# How an added electron leaves the periodic state

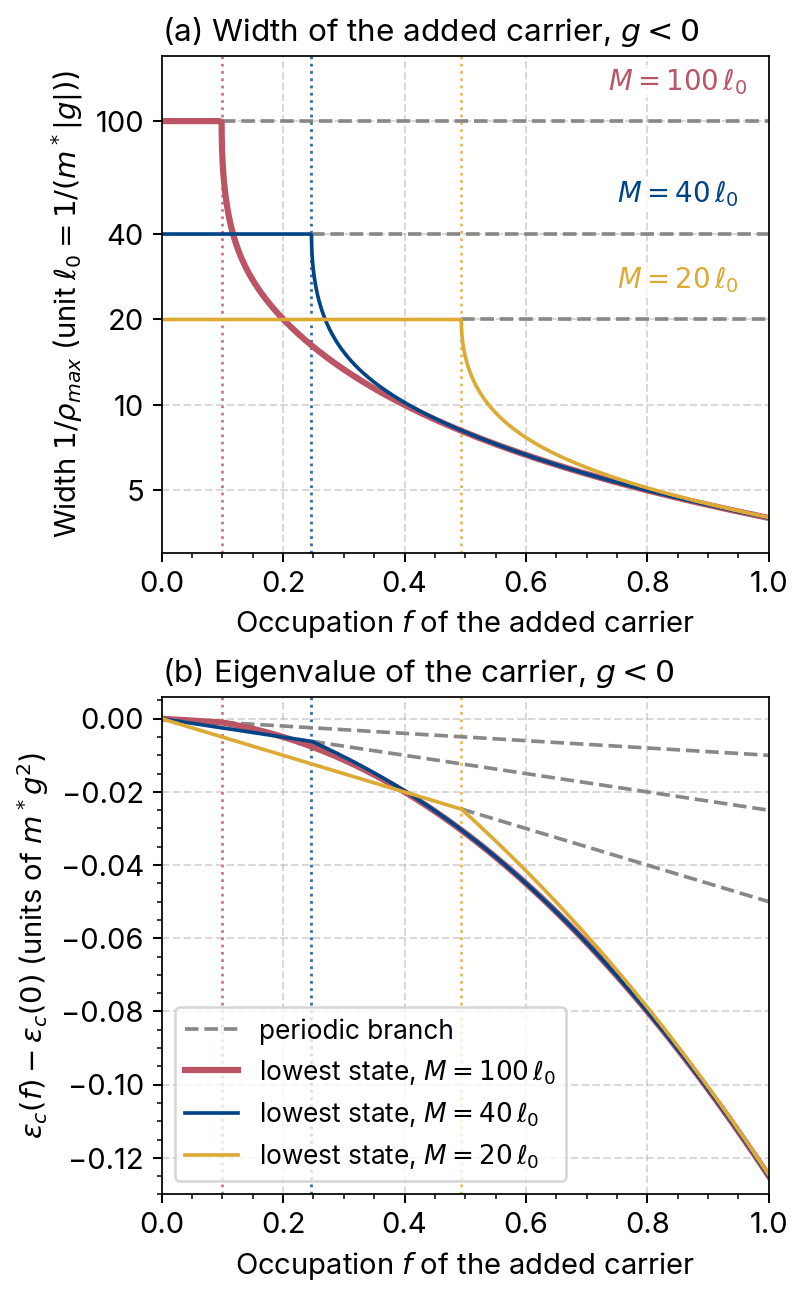

Add an electron to an insulating ring gradually, letting its occupation $f$ run from 0 to 1. At each stage the carrier's eigenvalue $\varepsilon_c(f)$ is the slope of the total energy, so the energy of adding the whole electron, measured from $\varepsilon_c(0)$, is the signed area between a curve in panel (b) and the zero line.

The curves come from a one-dimensional envelope model with fixed nuclei. The carrier has effective mass $m^*$ and a net local self-attraction of strength $g<0$. The ring's length is $M$, and $\ell_0=1/(m^*|g|)$ sets the scale.

In panel (a), each carrier first fills its ring evenly. At the dotted line it starts to contract. Multiply the position of each dotted line by the corresponding $M/\ell_0$: the three products agree, close to 10 (the model gives $\pi^2$). The gentlest modulation that fits on the ring costs kinetic energy proportional to $1/M^2$, while the attraction favours it in proportion to $f/M$. The two balance at $f\propto1/M$. A longer ring therefore gives way earlier.

Now compare areas in panel (b) for $M=100\,\ell_0$. The uppermost dashed line follows the evenly spread carrier; its area is a triangle, half its drop at $f=1$. The solid curve is nearly a parabola: between $f=0.4$ and $f=0.8$ its depth quadruples. Its area is thus about one third of its final drop. The results are 0.005 and about 0.042, in units of $m^*g^2$.

Lengthening the ring flattens the dashed line towards zero, but the solid curves converge on a common parabola. The eigenvalue at $f=0$ remains the exact initial slope, yet the area between the parabola and the zero line does not shrink. This is how a total-energy difference can stay a finite distance from an eigenvalue, however large the crystal. In three dimensions the range of the attraction matters: within this kind of estimate, a weak short-range one does not bind the carrier, whereas one falling off as the inverse distance binds at any strength.